# Appendix: Inferring the error bounds of a spin-wave majority gate

## Model and conventions

Three coherent spin waves of angular frequency $\omega$ meet in a model waveguide of magnetic garnet. Logic 0 is encoded as phase 0 and logic 1 as phase $\pi$, so input $k$ carries a sign $s_k=+1$ or $s_k=-1$. The detector voltage is linear in the waves:

$$V(t)=\mathrm{Re}\left[Z e^{-i\omega t}\right],\qquad Z=\sum_{k=1}^{3}s_k A_k e^{i\delta_k}.$$

Here $A_k>0$ is the amplitude of input $k$ at the detector, and $\delta_k$ is its phase error relative to the logic-0 reference. Both are taken to be independent of the signs $s_k$. The gate output is the sign of the in-phase part $\mathrm{Re}\,Z$: positive means logic 0, negative means logic 1.

A series of gates is described by two bounds. Every amplitude lies between $A_0(1-a)$ and $A_0(1+a)$, and every phase error obeys $|\delta_k|\le d$, with $0\le a<1$ and $0\le d<\pi/2$. Within these bounds the errors of the three inputs may take any combination.

## Problem

The table gives in-phase and quadrature readings, $Z=I+iQ$, for one gate. They were made for this exercise and rounded to the digits shown. Each reading has an independent Gaussian error of standard deviation $\sigma$ = 0.01 mV, rounding included.

| Reading | $(s_1,s_2,s_3)$ | $I$ (mV) | $Q$ (mV) |
|---|---|---|---|
| $Z_0$ | $(+,+,+)$ | 5.06 | -0.90 |
| $Z_1$ | $(+,+,-)$ | 1.04 | -1.45 |
| $Z_2$ | $(+,-,+)$ | 3.06 | 2.34 |
| $Z_3$ | $(-,+,+)$ | 0.94 | -1.78 |

Find the smallest bounds $a$ and $d$ that contain this gate, with their uncertainties. Decide whether every gate within those bounds computes the majority.

## Tolerance condition

Multiply $\mathrm{Re}\,Z$ by the sign of the majority. The output is correct if the product is positive.

If all inputs agree, the product is at least $3A_0(1-a)\cos d>0$. If one input dissents, each majority input contributes at least $A_0(1-a)\cos d$, and the dissenting input subtracts at most $A_0(1+a)$. The smallest product is therefore

$$W=A_0\left[2(1-a)\cos d-(1+a)\right].$$

It is attained when both majority inputs have the lowest amplitude and phase error $d$, while the dissenting input has the highest amplitude and no phase error. Hence every gate within the bounds is correct if and only if

$$2(1-a)\cos d>1+a.$$

For $a<1/3$ this is equivalent to $d<d_c$, with

$$d_c=\arccos\frac{1+a}{2(1-a)}.$$

Equal amplitudes, $a=0$, give $d_c=\pi/3$.

## Recovering the three inputs

Write $z_k=A_ke^{i\delta_k}=X_k+iY_k$. The columns of signs in the table are mutually orthogonal, and each has squared length 4. The least-squares solution is therefore

$$z_1=\frac{Z_0+Z_1+Z_2-Z_3}{4},\quad z_2=\frac{Z_0+Z_1-Z_2+Z_3}{4},\quad z_3=\frac{Z_0-Z_1+Z_2+Z_3}{4}.$$

The six components $X_k,Y_k$ have independent errors of standard deviation $\sigma/2$. All three $X_k$ are positive here, so $\delta_k=\arctan(Y_k/X_k)$.

| Input | $X_k$ (mV) | $Y_k$ (mV) | $A_k$ (mV) | $\delta_k$ (degrees) |
|---|---|---|---|---|
| 1 | 2.055 | 0.4425 | 2.102 | 12.2 |
| 2 | 0.9950 | −1.617 | 1.899 | -58.4 |
| 3 | 2.005 | 0.2775 | 2.024 | 7.9 |

Four complex readings determine three complex unknowns, which leaves one check. The model requires $C=Z_0-Z_1-Z_2-Z_3$ to vanish apart from noise, and each component of $C$ has standard deviation $2\sigma$. The readings give $\mathrm{Re}\,C$ = 0.02 mV and $\mathrm{Im}\,C$ = -0.01 mV, so

$$\chi^2=\frac{|C|^2}{4\sigma^2}$$

equals 1.25. With two degrees of freedom, noise produces a value at least this large with probability $e^{-\chi^2/2}$ = 0.54. The data are compatible with linear superposition.

## From inputs to bounds

Let $A_H$ and $A_L$ be the highest and lowest amplitudes. To contain both, the bounds must satisfy $A_0(1+a)\ge A_H$ and $A_0(1-a)\le A_L$. Dividing gives $(1+a)/(1-a)\ge A_H/A_L$, so the smallest possible $a$ is

$$a=\frac{A_H-A_L}{A_H+A_L},\qquad A_0=\frac{A_H+A_L}{2}.$$

The smallest phase bound is $d=\max_k|\delta_k|$. Here $A_H=A_1$, $A_L=A_2$ and $d=|\delta_2|$. The two gaps between successive amplitudes each exceed ten times $\sigma/\sqrt2$, the standard deviation of an amplitude difference derived below.

## How the data errors carry through

To first order, a change of $X_k$ and $Y_k$ gives

$$dA_k=\cos\delta_k\,dX_k+\sin\delta_k\,dY_k,\qquad A_k\,d\delta_k=-\sin\delta_k\,dX_k+\cos\delta_k\,dY_k.$$

This is a rotation of two independent errors of equal variance. Amplitude and phase errors are thus uncorrelated, with standard deviations $\sigma/2$ and $\sigma/(2A_k)$. A difference of two amplitudes has standard deviation $\sigma/\sqrt2$.

Differentiating $a$ with respect to $A_H$ and $A_L$ gives $2A_L/(A_H+A_L)^2$ and $-2A_H/(A_H+A_L)^2$. Therefore

$$\sigma_a=\frac{\sigma\sqrt{A_H^2+A_L^2}}{(A_H+A_L)^2},\qquad \sigma_d=\frac{\sigma}{2A_L},$$

where the second formula uses the fact that input 2 has both the lowest amplitude and the largest phase error.

The verdict depends on the phase reserve $r=d_c-d$. Since $(1+a)/(1-a)=A_H/A_L$, it is

$$r=\arccos\frac{A_H}{2A_L}-d.$$

The derivatives of $d_c$ with respect to $A_H$ and $A_L$ are $-1/\sqrt{4A_L^2-A_H^2}$ and $(A_H/A_L)/\sqrt{4A_L^2-A_H^2}$. Adding the independent contributions yields

$$\sigma_r^2=\frac{\sigma^2}{4}\left[\frac{A_H^2+A_L^2}{A_L^2\,(4A_L^2-A_H^2)}+\frac{1}{A_L^2}\right].$$

## Result

| Quantity | Value | Standard deviation |
|---|---|---|
| $a$ (percent) | 5.1 | 0.2 |
| $d$ (degrees) | 58.4 | 0.2 |
| $d_c$ (degrees) | 56.4 | 0.1 |
| $r$ (degrees) | -2.0 | 0.2 |

The reserve is negative by more than nine standard deviations, so the inferred bounds do not guarantee a correct majority. The amplitude spread decides this: $d$ lies below the equal-amplitude limit $\pi/3$ but above $d_c$.

The inferred bounds are compared with the tolerance limit $d_c$ in the figure, which shows the phase bound against the amplitude bound $a$. The limit falls from $\pi/3$ as $a$ grows, and at the inferred $a$ it has already dropped below the inferred $d$.

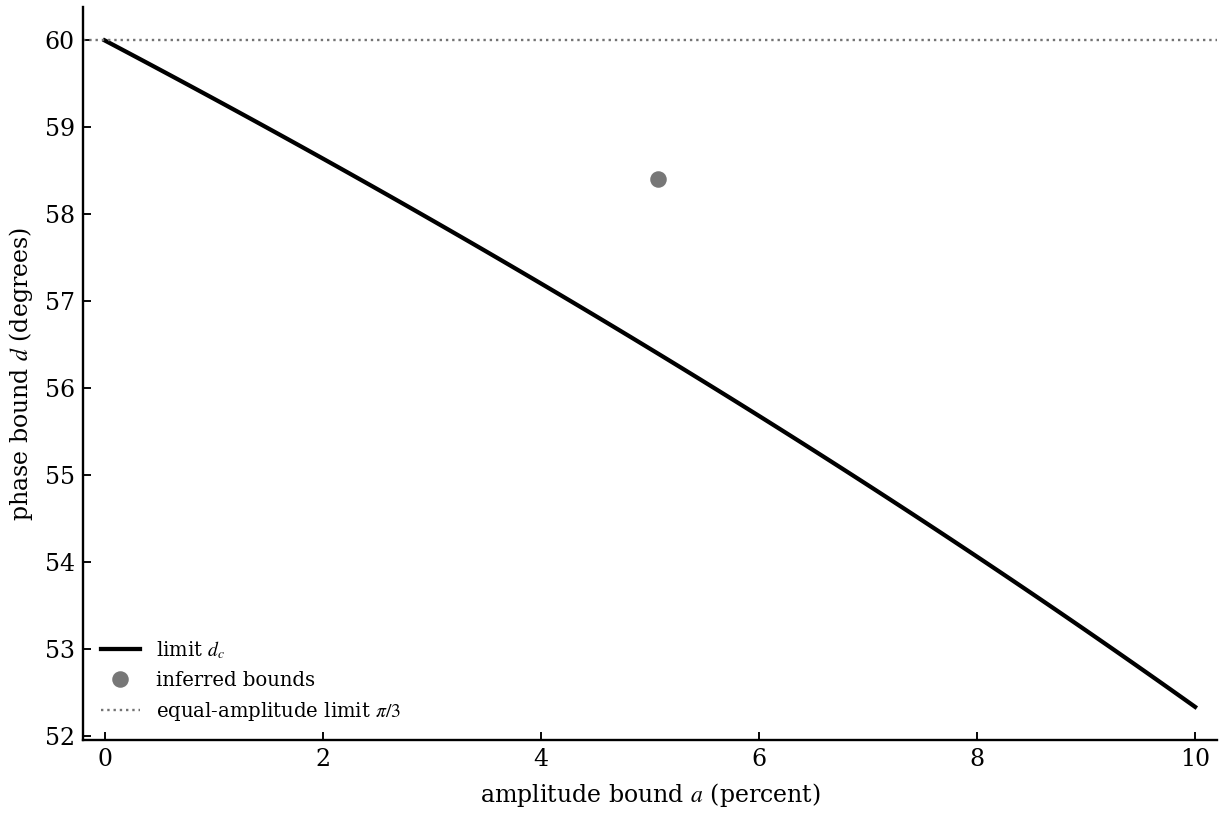

The measured gate itself is correct for every input pattern. Its four in-phase readings are positive, as the majority requires, and reversing all three signs reverses $Z$ in the model. A correct truth table for one gate therefore does not establish the tolerance of a series.

A failing member of the series can be stated explicitly. Give both majority inputs the amplitude and phase of input 2, and give the dissenting input the amplitude $A_1$ with no phase error. For a logic-0 majority the in-phase output is

$$W=2X_2-A_1,$$

which equals −0.112 mV and has the wrong sign. Its standard deviation is $\sqrt5\,\sigma/2$ = 0.011 mV.

A phase correction of input 2 restores the guarantee. Turning $\delta_2$ toward zero by a known angle $\theta$ lowers $d$ by $\theta$ as long as $|\delta_2|$ remains the largest phase error. The amplitudes and $\sigma_r$ stay the same. A reserve of $3\sigma_r$ then requires

$$\theta=3\sigma_r-r,$$

or 2.6 degrees. After this correction, $2(1-a)\cos d>1+a$ holds for the inferred values.